# Zinc sheet spreading in InGaAs: the dose has two halves

A thin zinc-doped base lies inside an InGaAs layer. During overgrowth the zinc spreads on both sides until its profile is wider than the base. This page finds the profile's edge position $x_f$ and peak concentration $C_0$, first with an error in the dose integral and then without it.

## Model and conventions

- $x$ is the distance from the mid-plane of the base, $C(x,t)$ the concentration of substitutional zinc, and $t$ the time at growth temperature.
- $Q$ is the total zinc per unit area, counted on **both** sides of $x=0$.
- $x_f$ is a half-width: the zinc fills $-x_f<x<x_f$.
- The layer is infinite, of uniform composition, and undoped apart from the zinc.
- The base is first replaced by a sheet of zero width with the same dose. A start of finite width is treated further down.

The diffusivity is $D=kC^2$, with $k$ constant at fixed temperature. It follows from these premises. Zinc moves as a singly charged interstitial and settles on a group-III vacancy:

$$\mathrm{Zn}_i^{+}+V_{\mathrm{III}}^{0}\rightleftharpoons \mathrm{Zn}_s^{-}+2h^{+}.$$

With local equilibrium, a uniform vacancy concentration and non-degenerate holes of concentration $p$, mass action gives an interstitial concentration $c_i=KCp^2$. The layer is extrinsic and neutral, and $c_i\ll C$, so $p=C$ and $c_i=KC^3$. Holes with zero net flux set up a field $E$ with $q_eE/(k_BT)=p'/p$, where $q_e$ is the elementary charge and the prime means $d/dx$. This field also drives the interstitials, whose diffusivity is $D_i$. Their flux is

$$J=-D_i\left(c_i'-c_i\frac{p'}{p}\right)=-D_i\,(3KC^2-KC^2)\,C'=-2KD_i\,C^2C'.$$

Hence $k=2KD_i$, and conservation of zinc reads

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(kC^2\frac{\partial C}{\partial x}\right).\tag{1}$$

### Numbers for the model base

| Quantity | Value |
|---|---|
| Dose $Q$ | 10¹⁴ cm⁻² |
| Base width $w$ | 50 nm |
| Undoped spacer on each side | 75 nm |
| Time at growth temperature | 3600 s |
| Assumed diffusivity at the reference concentration | 10⁻¹⁴ cm²/s |
| Assumed reference concentration | 10¹⁹ cm⁻³ |

The last two rows give $k=$ 1.00 × 10⁻⁵² cm⁸/s. All lengths and times calculated below belong to this model base. The design requirement is that the zinc edge stays inside the spacer, so $x_f$ must not exceed $L=w/2+{}$spacer, which is 100 nm.

## Wrong attempt: do not use

> **This attempt is wrong. Its result for $x_f$ is too large.** Quantities with a tilde belong to it.
>
> **Step 1.** The profile is symmetric, so it is enough to work on $x\ge 0$.
>
> **Step 2.** A profile that keeps its shape while it spreads, with a fixed dose, solves equation (1) in the form
>
> $$\tilde C(x,t)=\frac{\sqrt{\tilde x_f^2-x^2}}{2\sqrt{kt}},\qquad 0\le x\le\tilde x_f.$$
>
> **Step 3.** The dose fixes the edge:
>
> $$Q=\int_0^{\tilde x_f}\tilde C\,dx=\frac{1}{2\sqrt{kt}}\cdot\frac{\pi\tilde x_f^2}{4}=\frac{\pi\tilde x_f^2}{8\sqrt{kt}}.$$
>
> **Step 4.** Solving for the edge, and setting $x=0$ for the peak, gives
>
> $$\tilde x_f=2\sqrt2\left(\frac{Q}{\pi}\right)^{1/2}(kt)^{1/4},\qquad \tilde C_0=\frac{4Q}{\pi\tilde x_f}.$$
>
> **Step 5.** For the model base this means $\tilde x_f=$ 124 nm and $\tilde C_0=$ 1.03 × 10¹⁹ cm⁻³. The edge lies beyond $L$, so the attempt rejects the overgrowth.

## The symptom

Integrate the wrong profile over the whole layer. A semi-ellipse of half-width $\tilde x_f$ and height $\tilde C_0$ has the area $\pi\tilde x_f\tilde C_0/2$, so

$$\int_{-\tilde x_f}^{\tilde x_f}\tilde C\,dx=\frac{\pi}{2}\,\tilde x_f\,\frac{4Q}{\pi\tilde x_f}=2Q.$$

The base was given the dose $Q$, and equation (1) has no source term. The attempt has therefore doubled the zinc. In numbers, its profile holds 2.00 × 10¹⁴ cm⁻², against the 10¹⁴ cm⁻² supplied.

Three other checks do not reveal the error:

- **Substitution into equation (1).** The wrong profile passes, because it is the correct solution for a sheet of dose $2Q$.
- **Units.** The factor $\sqrt2$ has none.
- **The time exponent.** Both edges move as $t^{1/4}$.

The full-layer dose is the check that separates the two answers.

## The faulty line

The fault is in Step 3:

$$Q=\int_0^{\tilde x_f}\tilde C\,dx\qquad\text{(wrong)}.$$

The left side counts the zinc on both sides of the mid-plane, and the right side counts it on one. Step 1 is sound, but it obliges the dose to be halved along with the profile. Either of these lines is right:

$$Q=\int_{-x_f}^{x_f}C\,dx\qquad\text{or}\qquad \frac Q2=\int_0^{x_f}C\,dx.$$

The faulty line does fit a different problem. Suppose that the sheet lies against an impermeable plane at $x=0$ and that the layer fills $x>0$. All of $Q$ is then on one side, and the flux through $x=0$ vanishes, as it does at the centre of a symmetric profile. For that geometry the edge is $\tilde x_f$. The buried base has InGaAs on both sides, so its edge is not.

## Mended derivation

### 1. Exponents

Seek a profile that keeps its shape:

$$C(x,t)=t^{-\alpha}f(\eta),\qquad \eta=x\,t^{-\beta}.$$

The dose is $\int C\,dx=t^{\beta-\alpha}\int f\,d\eta$. It is constant if $\alpha=\beta$.

In equation (1) the left side carries the power $t^{-\alpha-1}$ and the right side $t^{-3\alpha-2\beta}$. Equal powers require $2\alpha+2\beta=1$. Together the two conditions give

$$\alpha=\beta=\tfrac14.$$

### 2. First integration

With these exponents, and with primes on $f$ denoting $d/d\eta$, equation (1) becomes

$$-\tfrac14\,(f+\eta f')=k\,(f^2f')'.$$

The left side is $-\tfrac14(\eta f)'$. One integration gives

$$k f^2f'=-\tfrac14\,\eta f+\text{constant}.$$

At $\eta=0$ the symmetric profile has $f'=0$, so the constant is zero.

### 3. Second integration and the sharp edge

Where $f>0$, division by $f$ leaves

$$ff'=-\frac{\eta}{4k}\quad\Longrightarrow\quad f^2=\frac{\eta_f^2-\eta^2}{4k},$$

where $\eta_f$ is the value at which $f$ reaches zero. Beyond $\eta_f$ the expression for $f^2$ is negative, so the positive branch ends there and $f=0$ takes over. The profile cannot rise again farther out, because $f^2$ falls with increasing $\eta>0$ wherever $f$ is positive.

In the original variables, with $x_f=\eta_ft^{1/4}$,

$$C(x,t)=\frac{\sqrt{x_f^2-x^2}}{2\sqrt{kt}}\quad(|x|\le x_f),\qquad C=0\quad(|x|>x_f).\tag{2}$$

The flux inside the profile is

$$J=-kC^2\frac{\partial C}{\partial x}=\frac{x}{4t}\,C.$$

It vanishes at $x_f$ because $C$ does. No zinc leaks out of the edge, although the slope of $C$ is infinite there. The factor $x/(4t)$ is the mean velocity of the zinc at $x$. At the edge it equals $dx_f/dt=x_f/(4t)$, so the edge moves with the zinc.

### 4. The dose, with both halves

The area under $\sqrt{x_f^2-x^2}$ from $-x_f$ to $x_f$ is that of a half-disc, $\pi x_f^2/2$. Therefore

$$Q=\int_{-x_f}^{x_f}C\,dx=\frac{1}{2\sqrt{kt}}\cdot\frac{\pi x_f^2}{2}=\frac{\pi x_f^2}{4\sqrt{kt}}.\tag{3}$$

Solving for $x_f$ gives

$$\boxed{x_f=2\left(\frac Q\pi\right)^{1/2}(kt)^{1/4}}\tag{4}$$

The peak is $C_0=x_f/(2\sqrt{kt})$. Equation (3) gives $1/(2\sqrt{kt})=2Q/(\pi x_f^2)$, so

$$\boxed{C_0=\frac{2Q}{\pi x_f},\qquad C=C_0\sqrt{1-\frac{x^2}{x_f^2}}}\tag{5}$$

The full-layer area is now $\pi x_fC_0/2=Q$, as it must be. As $t\to0$ the edge $x_f$ tends to zero at fixed $Q$, which is the sheet that was assumed at the start.

### 5. Why the exponent is one quarter

The diffusivity at the centre is $D_0=kC_0^2=x_f^2/(4t)$, so

$$x_f=2\sqrt{D_0t}.$$

This looks like a square-root law, but $D_0$ depends on time. The peak falls as $t^{-1/4}$, hence $D_0$ falls as $t^{-1/2}$, and the product $D_0t$ grows as $t^{1/2}$. Its root gives $x_f\propto t^{1/4}$. To double the half-width takes 16 times the time.

For the model base, $D_0$ at the end of the overgrowth is 5.31 × 10⁻¹⁵ cm²/s.

## Size of the error in the model base

Equations (4) and (5) give $x_f=$ 87.4 nm and $C_0=$ 7.28 × 10¹⁸ cm⁻³ after 3600 s. The half-width exceeds $w/2$, so the zinc has left the base on both sides. It is smaller than $L$, so the edge is still inside the spacer. The wrong attempt put the edge outside and rejected an overgrowth that meets the requirement.

| Time (s) | Correct $x_f$ (nm) | Correct $C_0$ (cm⁻³) | Wrong $\tilde x_f$ (nm) | Wrong $\tilde C_0$ (cm⁻³) |
|---|---|---|---|---|
| 900 | 61.8 | 1.03 × 10¹⁹ | 87.4 | 1.46 × 10¹⁹ |
| 3600 | 87.4 | 7.28 × 10¹⁸ | 124 | 1.03 × 10¹⁹ |
| 14400 | 124 | 5.15 × 10¹⁸ | 175 | 7.28 × 10¹⁸ |

Each row has four times the time of the row above. The correct half-width grows by $\sqrt2$ from row to row, and each wrong half-width equals the correct one in the next row.

### Half-width and peak

Both are too large by the same factor:

$$\frac{\tilde x_f}{x_f}=\frac{\tilde C_0}{C_0}=\sqrt2.$$

This is an excess of 41.4 %. The product of the two factors is 2, which is the doubled dose again.

### Permitted time

Setting $x_f=L$ in equation (4) gives the time at which the edge reaches the end of the spacer:

$$t_L=\frac{\pi^2L^4}{16\,Q^2k}.$$

For the model base $t_L=$ 6170 s. The wrong formula gives $\tilde t_L=t_L/4$, or 1540 s. The factor $\sqrt2$ in length becomes 4 in time because time enters through its fourth root.

The time $t$ at growth temperature is varied in the plot of both half-widths, with the dose fixed at $Q=$ 10¹⁴ cm⁻² and $k$ at 1.00 × 10⁻⁵² cm⁸/s. The wrong edge reaches $L$ at $\tilde t_L$, the correct one only at $t_L$. Between these two times the wrong formula rejects overgrowths that meet the requirement.

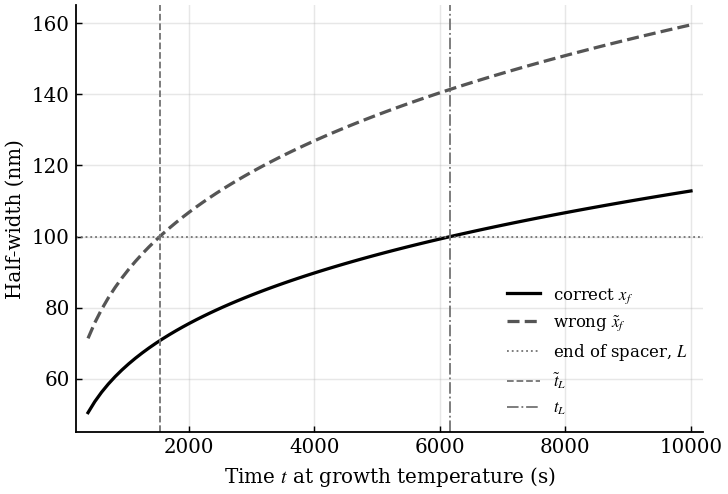

### Value of $k$ taken from a profile

If $x_f$, $Q$ and $t$ are known, equation (4) yields

$$k=\frac{\pi^2x_f^4}{16\,Q^2t}.$$

The wrong formula has 64 in place of 16, so it returns one quarter of the correct $k$. If that $k$ is then put into the correct formula, the predicted half-width is too small by the factor $\sqrt2$. 

### Zinc left inside the base

With $u=w/(2x_f)$, the fraction of the dose that remains within $|x|<w/2$ is

$$\phi=\frac1Q\int_{-w/2}^{w/2}C\,dx=\frac2\pi\left(\arcsin u+u\sqrt{1-u^2}\right).$$

This gives 35.9 % for the correct profile. The wrong profile has the prefactor $4/\pi$ and $\tilde u=u/\sqrt2$, and puts 51.1 % of the supplied dose inside the base. The slip therefore overstates both the zinc that stays and the distance that the rest travels. A fixed dose spread over a wider semi-ellipse would have a lower peak, so this combination is a second sign of surplus zinc.

## A base of finite width at the start

The zero-width sheet can be replaced by a start that has the width of the base. Take as the initial profile a semi-ellipse with edges at $\pm a$, where $a=w/2$, and with the same dose $Q$. A sheet would reach this profile after the time

$$t_0=\frac{\pi^2a^4}{16\,Q^2k}.$$

The later spreading is that of the sheet with $t$ replaced by $t+t_0$. Equation (4) then becomes

$$x_f^4=a^4+\frac{16\,Q^2kt}{\pi^2}.\tag{6}$$

For the model base $t_0=$ 24.1 s. Equation (6) gives $x_f=$ 87.5 nm, which exceeds the sheet result by 0.17 %. For this starting profile the finite width changes the answer by less than the dose slip does.

The permitted time is shortened by $t_0$, to 6140 s.

## Procedure for a new calculation

1. Write down whether $Q$ is the dose of the whole layer or of one side.
2. Choose integration limits that cover the same region as $Q$.
3. Find $x_f$ from the dose, then $C_0$ from $x_f/(2\sqrt{kt})$.
4. Evaluate $\pi x_fC_0/2$. For a buried sheet it must return the dose of the whole layer, which is $2Q$ if $Q$ counts one side.